# The Gurzhi optical scattering rate of a local Fermi liquid

**Conventions.** Set $\hbar=k_B=1$ in the derivations, so $T$, $\omega$ and $1/\tau$ are energies. Single-particle energies $\varepsilon$ are measured from the chemical potential. The occupation functions are
$$f(x)=\frac{1}{e^{x/T}+1},\qquad n(x)=\frac{1}{e^{x/T}-1}.$$
$\Sigma$ is the retarded self-energy, and $\gamma(\varepsilon)=-\mathrm{Im}\,\Sigma(\varepsilon)>0$ is half the single-particle decay rate. The frequency $\omega$ is positive unless it is continued to complex values.

## Problem 1. Decay of a quasiparticle

An electron of energy $\varepsilon$ scatters into two particle states and leaves one hole. The local density of states and the effective local interaction are constant over the energies involved. The self-energy then contains the phase space for the decay and for its inverse:
$$\gamma(\varepsilon)=2C\,P(\varepsilon),$$
$$P(\varepsilon)=\int dx_1dx_2dx_3\,\delta(\varepsilon-x_1-x_2-x_3)\Big[\prod_i f(-x_i)+\prod_i f(x_i)\Big].$$
Here $x_1,x_2$ are the particle energies, $x_3$ is the excitation energy of the hole, and $C>0$ collects the constant factors. Find $\gamma(\varepsilon)$.

### Solution

Fix $y=x_1+x_2$ and integrate over $x_1=x$. The identity
$$f(a)[1-f(b)]=n(a-b)\,[f(b)-f(a)]$$
and $\int dx\,[f(x-y)-f(x)]=y$ give
$$\int dx\,f(-x)f(x-y)=y\,[1+n(y)],\qquad \int dx\,f(x)f(y-x)=y\,n(y).$$
The third excitation has energy $\varepsilon-y$. Because $f(y-\varepsilon)+f(\varepsilon-y)=1$, the two processes combine into
$$P(\varepsilon)=\int_{-\infty}^{\infty}dy\;y\,[n(y)+f(y-\varepsilon)].$$

Differentiate with respect to $\varepsilon$. The function $-f'$ is even and has unit area, so
$$\frac{dP}{d\varepsilon}=\int dy\,y\,[-f'(y-\varepsilon)]=\varepsilon.$$
At $\varepsilon=0$ the integrand is even, and
$$P(0)=2\int_0^\infty dy\,y\,[n(y)+f(y)]=2T^2\left(\frac{\pi^2}{6}+\frac{\pi^2}{12}\right)=\frac{\pi^2T^2}{2}.$$
Hence $P=(\varepsilon^2+\pi^2T^2)/2$ and
$$\boxed{-\mathrm{Im}\,\Sigma(\varepsilon)=C\left[\varepsilon^2+(\pi T)^2\right]}$$

## Problem 2. From the self-energy to absorption

In single-site dynamical mean-field theory (DMFT), the self-energy and the irreducible particle-hole vertex are independent of momentum. Consider one band with $\xi_{\mathbf k}=\xi_{-\mathbf k}$ in a uniform electric field along $x$.

(a) Show that vertex corrections to the conductivity vanish.

(b) Assume that $\mathrm{Re}\,\Sigma$ is linear, with $1-\partial_\varepsilon\mathrm{Re}\,\Sigma=1/Z$, and that the transport function
$$\Phi(\xi)=\frac1V\sum_{\mathbf k}v_{x,\mathbf k}^2\,\delta(\xi-\xi_{\mathbf k})$$
has the constant value $\Phi_0$ over the relevant range, which may be extended to the whole line. Here $V$ is the volume, or the area for a layer. Find $\mathrm{Re}\,\sigma(\omega)$ and its leading form for weak scattering.

### Solution

**(a)** Each vertex correction contains the factor
$$\sum_{\mathbf k}v_{x,\mathbf k}\,G_{\mathbf k}(\varepsilon)\,G_{\mathbf k}(\varepsilon+\omega),$$
because the adjacent irreducible vertex does not depend on $\mathbf k$. The velocity is odd in $\mathbf k$. The Green functions are even, since they depend on $\mathbf k$ through $\xi_{\mathbf k}$. The sum is therefore zero, and the bubble remains.

**(b)** With a factor 2 for spin, the bubble is
$$\mathrm{Re}\,\sigma(\omega)=2\pi e^2\int d\xi\,\Phi(\xi)\int d\varepsilon\,A(\xi,\varepsilon)A(\xi,\varepsilon+\omega)\,\frac{f(\varepsilon)-f(\varepsilon+\omega)}{\omega}.$$
As a function of $\xi$, $A(\xi,\varepsilon)$ is a normalized Lorentzian of half-width $\gamma(\varepsilon)$. The centres of the two Lorentzians are separated by
$$\omega-\mathrm{Re}\,\Sigma(\varepsilon+\omega)+\mathrm{Re}\,\Sigma(\varepsilon)=\frac{\omega}{Z}.$$
Their overlap is a Lorentzian whose half-width is the sum of the two half-widths. Define
$$\Gamma(\varepsilon,\omega)=\gamma(\varepsilon)+\gamma(\varepsilon+\omega),\qquad K=2e^2\Phi_0.$$
Then
$$\mathrm{Re}\,\sigma(\omega)=\frac K\omega\int d\varepsilon\,[f(\varepsilon)-f(\varepsilon+\omega)]\,\frac{\Gamma}{(\omega/Z)^2+\Gamma^2}.$$

Take the scattering strength to zero at fixed $\omega$, $T$ and $Z$. The leading term is
$$\mathrm{Re}\,\sigma(\omega)\simeq\frac{KZ^2}{\omega^2}\,\langle\Gamma\rangle,\qquad
\langle\Gamma\rangle=\frac1\omega\int d\varepsilon\,[f(\varepsilon)-f(\varepsilon+\omega)]\,\Gamma(\varepsilon,\omega).$$

Define the optical rate by matching this tail to the Drude form
$$\sigma=\frac{K}{1/\tau_{\rm opt}-i\omega/Z},$$
whose real part tends to $KZ^2/(\omega^2\tau_{\rm opt})$ for weak scattering. Therefore
$$\boxed{\frac1{\tau_{\rm opt}(\omega)}=\langle\Gamma\rangle}$$
In this convention the factor $Z$ stays in the inertial term. Multiplying numerator and denominator by $Z$ gives the renormalized relaxation rate $Z/\tau_{\rm opt}$.

## Problem 3. The thermal window

Put $\varepsilon=x-\omega/2$. The weight in $\langle\Gamma\rangle$ becomes
$$w(x)=\frac{f(x-\omega/2)-f(x+\omega/2)}{\omega}.$$
Find its area, mean and second moment.

### Solution

Write the difference of Fermi functions as an integral:
$$w(x)=\frac1\omega\int_{-\omega/2}^{\omega/2}du\,[-f'(x+u)].$$
The weight is thus a uniform average of shifted thermal peaks. Each peak has unit area, so $\langle1\rangle=1$. The weight is even, so $\langle x\rangle=0$.

The second moment of $-f'$ about its centre is $\pi^2T^2/3$. A peak centred at $-u$ contributes $\pi^2T^2/3+u^2$, and the uniform average of $u^2$ is $\omega^2/12$. Thus
$$\boxed{\langle x^2\rangle=\frac{\omega^2}{12}+\frac{\pi^2T^2}{3}}$$

## Problem 4. The Gurzhi rate

(a) Combine the preceding results to obtain $1/\tau_{\rm opt}$.

(b) Continue the resulting polynomial to the bosonic Matsubara frequencies.

(c) Compare its value at $\omega=0$ with the rate $K/\sigma_{\rm dc}$ that follows from the full bubble.

### Solution

**(a)** In the centred variable,
$$\varepsilon^2+(\varepsilon+\omega)^2=2x^2+\frac{\omega^2}{2}.$$
The sum of the two decay terms has the average
$$\langle\Gamma\rangle=C\left[2\left(\frac{\omega^2}{12}+\frac{\pi^2T^2}{3}\right)+\frac{\omega^2}{2}+2\pi^2T^2\right].$$
The coefficient of $\omega^2$ is $1/6+1/2=2/3$. The coefficient of $\pi^2T^2$ is $2/3+2=8/3$. Hence
$$\boxed{\frac1{\tau_{\rm opt}(\omega,T)}=\frac{2C}{3}\left[\omega^2+(2\pi T)^2\right]}$$
The single-particle combination $\varepsilon^2+\pi^2T^2$ has become $\omega^2+4\pi^2T^2$.

**(b)** Set $\omega=i\Omega_m$ with $\Omega_m=2\pi mT$ and integer $m$:
$$\frac1{\tau_{\rm opt}(i\Omega_m,T)}=\frac{8\pi^2CT^2}{3}\,(1-m^2).$$
The continued rate vanishes at $m=1$, the first positive bosonic Matsubara frequency. The corresponding zero of $\gamma(\varepsilon)$ lies at $\varepsilon=i\pi T$, the first positive fermionic one.

**(c)** For $\omega\to0$ at fixed $C$, the bubble averages the inverse of $\Gamma=2\gamma$:
$$\sigma_{\rm dc}=K\int d\varepsilon\,\frac{-f'(\varepsilon)}{2C(\varepsilon^2+\pi^2T^2)}
=\frac{K}{2CT^2}\,J,\qquad
J=\int_{-\infty}^{\infty}\frac{ds}{4\cosh^2(s/2)\,(s^2+\pi^2)}.$$
The reflection formula of the trigamma function $\psi'$ gives, for real $s$,
$$\frac1{4\cosh^2(s/2)}=\mathrm{Re}\,h(s),\qquad h(s)=\frac{1}{2\pi^2}\,\psi'\!\left(\frac12-\frac{is}{2\pi}\right).$$
The function $h$ is analytic in the upper half-plane and decays at infinity. Poisson's formula at the point $i\pi$ therefore gives
$$J=h(i\pi)=\frac{\psi'(1)}{2\pi^2}=\frac1{12}.$$
It follows that
$$\frac K{\sigma_{\rm dc}}=24\,CT^2.$$
The polynomial in (a) gives $8\pi^2CT^2/3$ at $\omega=0$, which is larger by the factor $\pi^2/9$. The two results take different limits: the optical tail requires $\Gamma\ll\omega/Z$, whereas the dc conductivity takes $\omega\to0$ first.

## Problem 5. Elastic scattering that depends on energy

Dilute, uncorrelated point defects add a momentum-independent elastic self-energy. Its imaginary part is
$$-\mathrm{Im}\,\Sigma_{\rm el}(\varepsilon)=\gamma_0+\gamma_1\varepsilon+E\varepsilon^2,$$
with coefficients independent of $T$. Its real part is linear, and its slope is included in $Z$. The defect and interaction self-energies add. Let $C+E>0$, and let the total $\gamma(\varepsilon)$ be positive over the energies used. Find the new optical rate and the ratio $b$ between its coefficients of $\pi^2T^2$ and $\omega^2$.

### Solution

The constant term contributes $2\gamma_0$. The linear term contributes $\gamma_1\langle2x\rangle=0$. The quadratic elastic term contributes
$$E\left(2\langle x^2\rangle+\frac{\omega^2}{2}\right)=\frac{2E}{3}\left(\omega^2+\pi^2T^2\right).$$
Unlike the interaction term, it carries no explicit $\pi^2T^2$ in $\gamma(\varepsilon)$. Its temperature dependence comes from the width of the thermal window. Adding the rate of Problem 4 gives
$$\boxed{\frac1{\tau_{\rm opt}}=2\gamma_0+\frac23\left[(C+E)\,\omega^2+(4C+E)\,\pi^2T^2\right]}$$
and therefore
$$b=\frac{4C+E}{C+E}=1+\frac{3C}{C+E}.$$

For $E=0$, $b=4$. For $E>0$, $1<b<4$, so an elastic rate with positive curvature lowers the coefficient. For $-C<E<0$ the coefficient exceeds 4.

After subtraction of $2\gamma_0$, the continued rate vanishes at $\omega=i\pi T\sqrt b$. This point coincides with $2\pi iT$ when $E=0$ and moves towards the real axis when $E>0$.

## Problem 6. A doped Hubbard channel in single-site DMFT

A model two-dimensional channel is described by the one-band Hubbard Hamiltonian
$$H=-\sum_{ij,s}t_{ij}\,c^\dagger_{is}c_{js}+U\sum_i n_{i\uparrow}n_{i\downarrow},$$
doped away from one electron per site. Here $s$ is the spin, $t_{ij}$ are the hopping amplitudes and $U$ is the on-site repulsion. Single-site DMFT gives $\Sigma_{ij}=\delta_{ij}\Sigma$. Doping and interaction enter the low-energy response through $Z$, $C$ and $K$.

At 100 K take the assumed values $Z=$ 0.25 and $C=$ 5 eV$^{-1}$. The premises of Problems 1 and 2 are taken to hold over the energies sampled below.

(a) Calculate the optical rate at photon energies of 40, 60 and 80 meV, and compare the tail with the full bubble.

(b) Add point defects with the assumed parameters $\gamma_0=$ 2 meV, $\gamma_1=$ 0.02 and $E=$ 1 eV$^{-1}$. The stated $Z$ is the total value with their contribution included. Find $b$ and the rate at the middle photon energy.

### Solution

**(a)** Restoring the constants gives
$$\frac{\hbar}{\tau_{\rm opt}}=\frac{2C}{3}\left[(\hbar\omega)^2+(2\pi k_BT)^2\right].$$
The thermal energy is $k_BT=$ 8.62 meV, so $2\pi k_BT=$ 54.1 meV. To compare with the full bubble, use the relative deficit
$$d=1-\frac{1}{\langle\Gamma\rangle}\left\langle\frac{\Gamma}{1+(Z\Gamma/\hbar\omega)^2}\right\rangle.$$
It is the fraction by which the full $\mathrm{Re}\,\sigma$ lies below the leading tail.

| $\hbar\omega$ (meV) | $\hbar\omega/Z$ (meV) | $\hbar/\tau_{\rm opt}$ (meV) | $d$ (percent) |
|---:|---:|---:|---:|
| 40 | 160 | 15.1 | 1.4 |
| 60 | 240 | 21.8 | 1.2 |
| 80 | 320 | 31.1 | 1.3 |

In each row the deficit is below 1/20. At the middle photon energy, the renormalized relaxation time is
$$\tau^*=\frac{\tau_{\rm opt}}{Z},$$
which equals 121 fs.

**(b)** The coefficient ratio is
$$b=\frac{4C+E}{C+E},$$
which gives $b=$ 3.50. The defects therefore lower it below the interaction value 4.

The rate from Problem 5 at 60 meV is $\hbar/\tau_{\rm opt}=$ 28.7 meV. Of this, $2\gamma_0=$ 4 meV is independent of frequency and temperature. The linear coefficient $\gamma_1$ does not enter.

The optical rate from interactions alone is compared with the rates obtained by adding first $\gamma_0$ and then also $E$, as functions of photon energy at $T=$ 100 K, with $C=$ 5 eV$^{-1}$, $\gamma_0=$ 2 meV and $E=$ 1 eV$^{-1}$. The constant term shifts the curve upwards by $2\gamma_0$ without changing its shape. The quadratic term raises it further, by an amount that grows with photon energy.

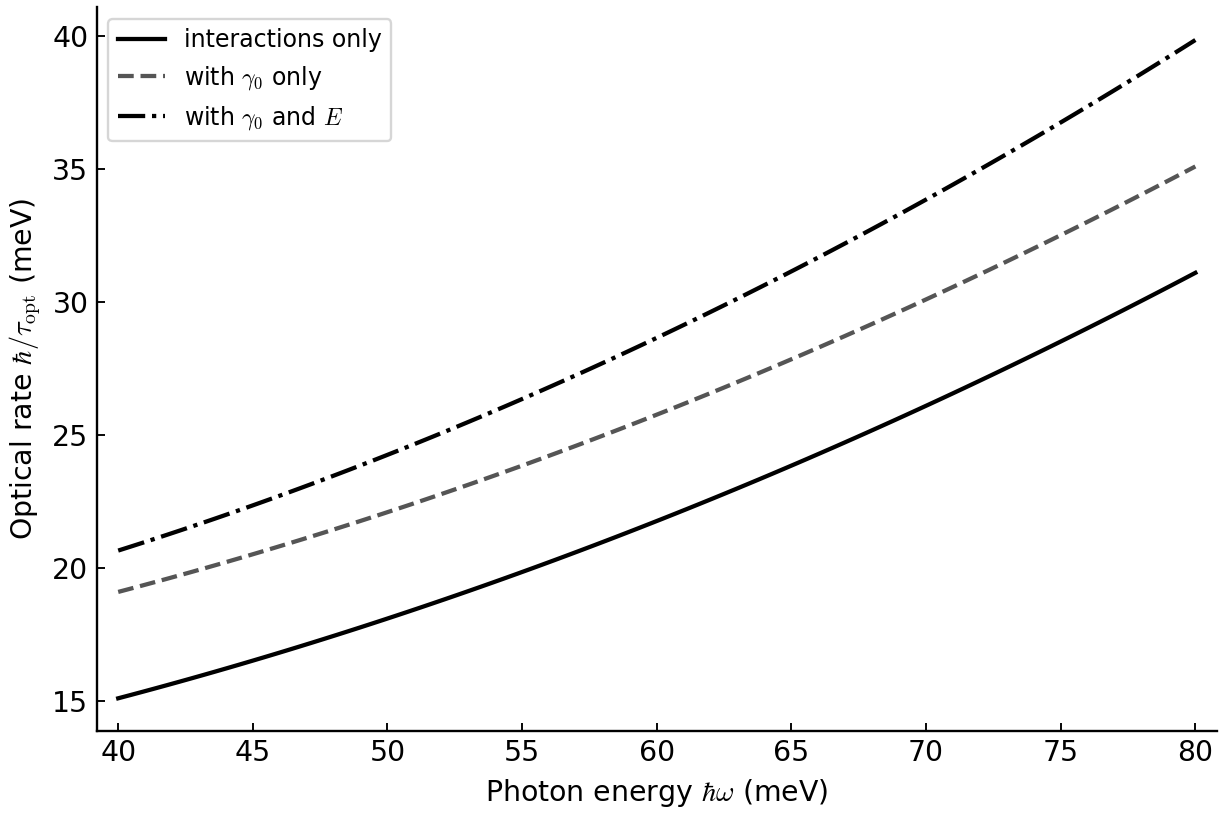

The remaining part, continued in photon energy, vanishes at $i\pi k_BT\sqrt b$, whose magnitude is 50.6 meV. Without the defects, the zero returns to $2\pi ik_BT$, and the DMFT model obeys
$$\boxed{\frac{\hbar}{\tau_{\rm opt}}=\frac{2C}{3}\left[(\hbar\omega)^2+(2\pi k_BT)^2\right]}$$